\paragraph{Premises.}
Acid of concentration $h(x,t)$ diffuses in an unbounded, isothermal resist with $D=D_0(h/h_0)^n$, where $D_0$, $h_0$ and $n$ are positive constants. It starts as a plane source, a line in cross-section, $h(x,0)=Q\,\delta(x)$, with $Q$ the amount per unit area of that plane. With first-order loss at a constant rate $k$,
\begin{equation}
\partial_t h=\partial_x\!\left[D_0(h/h_0)^n\,\partial_x h\right]-kh .
\label{eq:pde}
\end{equation}
The assumption examined is that acid is conserved, $k=0$.

\paragraph{(a) Where the assumption enters.}
For $k=0$ seek an even profile $h=H(t)f\bigl(x/X(t)\bigr)$ with peak $H$ and front position $X$. The assumption enters here: the area under the profile stays $Q$, so $HX$ is constant and $\partial_t h=-(\dot X/X)\,\partial_x(xh)$. Integrating Eq.~\eqref{eq:pde} from $x=0$, where the flux vanishes, gives
\begin{equation}
-D_0(h/h_0)^n\,\partial_x h=\frac{\dot X}{X}\,xh .
\end{equation}
Dividing by $h$ and integrating again yields, for $|x|<X$,
\begin{equation}
h=H\left(1-\frac{x^2}{X^2}\right)^{1/n},\qquad
\left(\frac{H}{h_0}\right)^n=\frac{nX\dot X}{2D_0}.
\label{eq:profile}
\end{equation}
The flux vanishes with $h$ at $|x|=X$, so the profile joins $h=0$ outside: the front is sharp. The area is $Q=I_nHX$, where $I_n=\int_{-1}^{1}(1-\xi^2)^{1/n}\,d\xi$. Eliminating $H$ and integrating from $X(0)=0$ gives
\begin{equation}
X(t)=\left[\frac{2(n+2)}{n}\,D_0\left(\frac{Q}{I_nh_0}\right)^{n}t\right]^{1/(n+2)},\qquad
H(t)=\frac{Q}{I_nX(t)}\propto t^{-1/(n+2)}.
\label{eq:free}
\end{equation}

\paragraph{(b) Dropping the assumption.}
For $k>0$ substitute $h=e^{-kt}u\bigl(x,\tau(t)\bigr)$. The loss term cancels, leaving
\begin{equation}
\dot\tau\,\partial_\tau u=e^{-nkt}\,\partial_x\!\left[D_0(u/h_0)^n\,\partial_x u\right].
\end{equation}
The choice
\begin{equation}
\tau=\int_0^t e^{-nkt'}\,dt'=\frac{1-e^{-nkt}}{nk}
\end{equation}
restores the loss-free equation for $u$, with the same source. The profile therefore keeps the shape in Eq.~\eqref{eq:profile} and its sharp front. The front lies at $x_f=X(\tau)$ and the peak is $h_p=e^{-kt}H(\tau)$, so
\begin{equation}
\frac{x_f}{X(t)}=\left(\frac{\tau}{t}\right)^{1/(n+2)},\qquad
\frac{h_p}{H(t)}=e^{-kt}\left(\frac{\tau}{t}\right)^{-1/(n+2)}.
\label{eq:full}
\end{equation}
For $nkt\ll1$, $\tau/t=1-nkt/2+O\bigl((nkt)^2\bigr)$. To first order in $kt$ the corrections are
\begin{equation}
\boxed{\frac{x_f}{X(t)}\simeq1-\frac{n}{2(n+2)}\,kt,\qquad
\frac{h_p}{H(t)}\simeq1-\frac{n+4}{2(n+2)}\,kt.}
\label{eq:first}
\end{equation}
The front lags because loss lowers $h$ and hence $D$. The peak changes by $-kt$ through the loss itself, partly offset by the narrower profile. The front's growth exponent becomes
\begin{equation}
\frac{d\ln x_f}{d\ln t}=\frac{1}{n+2}\,\frac{nkt}{e^{nkt}-1}.
\end{equation}
As $t\to\infty$, $\tau\to1/(nk)$, and the front approaches the finite distance $x_\infty=X\bigl(1/(nk)\bigr)$.

\paragraph{(c) Size for the stripe.}
Model the photoacid-rich molecular-glass stripe as such a plane source, with strong plasticisation represented by $n=3$, so that $I_3=1.68$. Assume the model parameters $D_0=50$~nm$^2$/s, $h_0=0.2$~nm$^{-3}$, $Q=1$~nm$^{-2}$ and $k=0.002$~s$^{-1}$. A bake of $t=60$~s gives $kt=0.12$ and removes $11.3\,\%$ of the acid.

Without loss, Eq.~\eqref{eq:free} gives $X=12.1$~nm and $H=0.0490$~nm$^{-3}$. The first corrections, Eq.~\eqref{eq:first}, are
\begin{equation}
\frac{x_f}{X}-1\simeq-\frac{3}{10}\,kt=-3.6\,\%,\qquad
\frac{h_p}{H}-1\simeq-\frac{7}{10}\,kt=-8.4\,\%.
\end{equation}
The unexpanded Eq.~\eqref{eq:full} gives $-3.43\,\%$ and $-8.16\,\%$, so first order slightly overstates both reductions.

In this model, assuming conservation places each front $0.42$~nm too far out. At the end of the bake the growth exponent is $0.166$ instead of $1/5$, and with continued baking the front approaches $x_\infty=14.9$~nm.

The plot below shows the front position against bake time for $n=3$ and the same $D_0$, $h_0$ and $Q$, without loss and with $k=0.002$~s$^{-1}$, the latter both in full and to first order in $kt$. The three curves are still close at the end of the 60~s bake, but they separate on the time scale $1/(nk)=167$~s. The loss-free front keeps advancing as $t^{1/5}$ and the full result levels off at $x_\infty$, while the first-order form, taken beyond its range $nkt\ll1$, turns back spuriously.

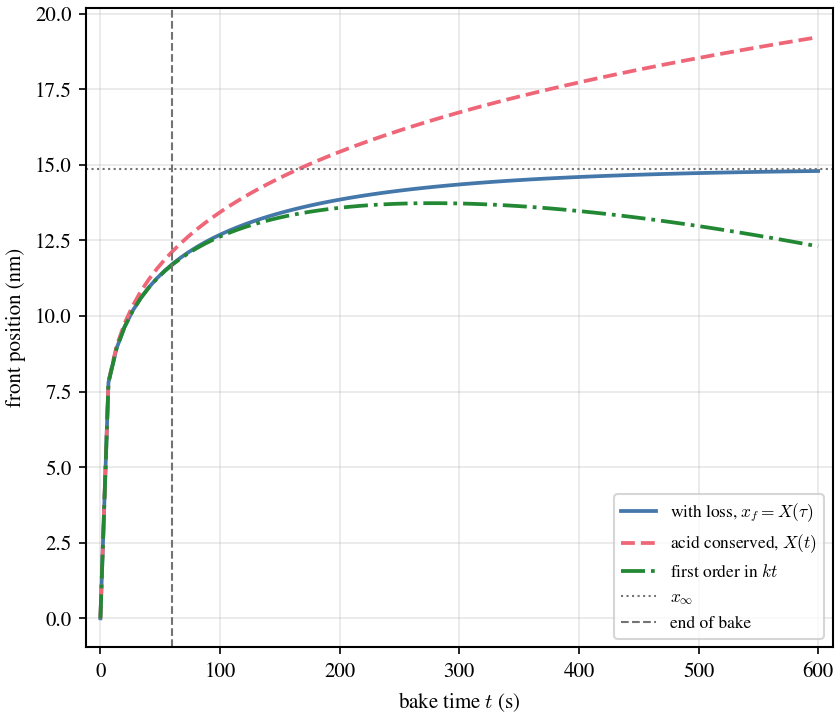

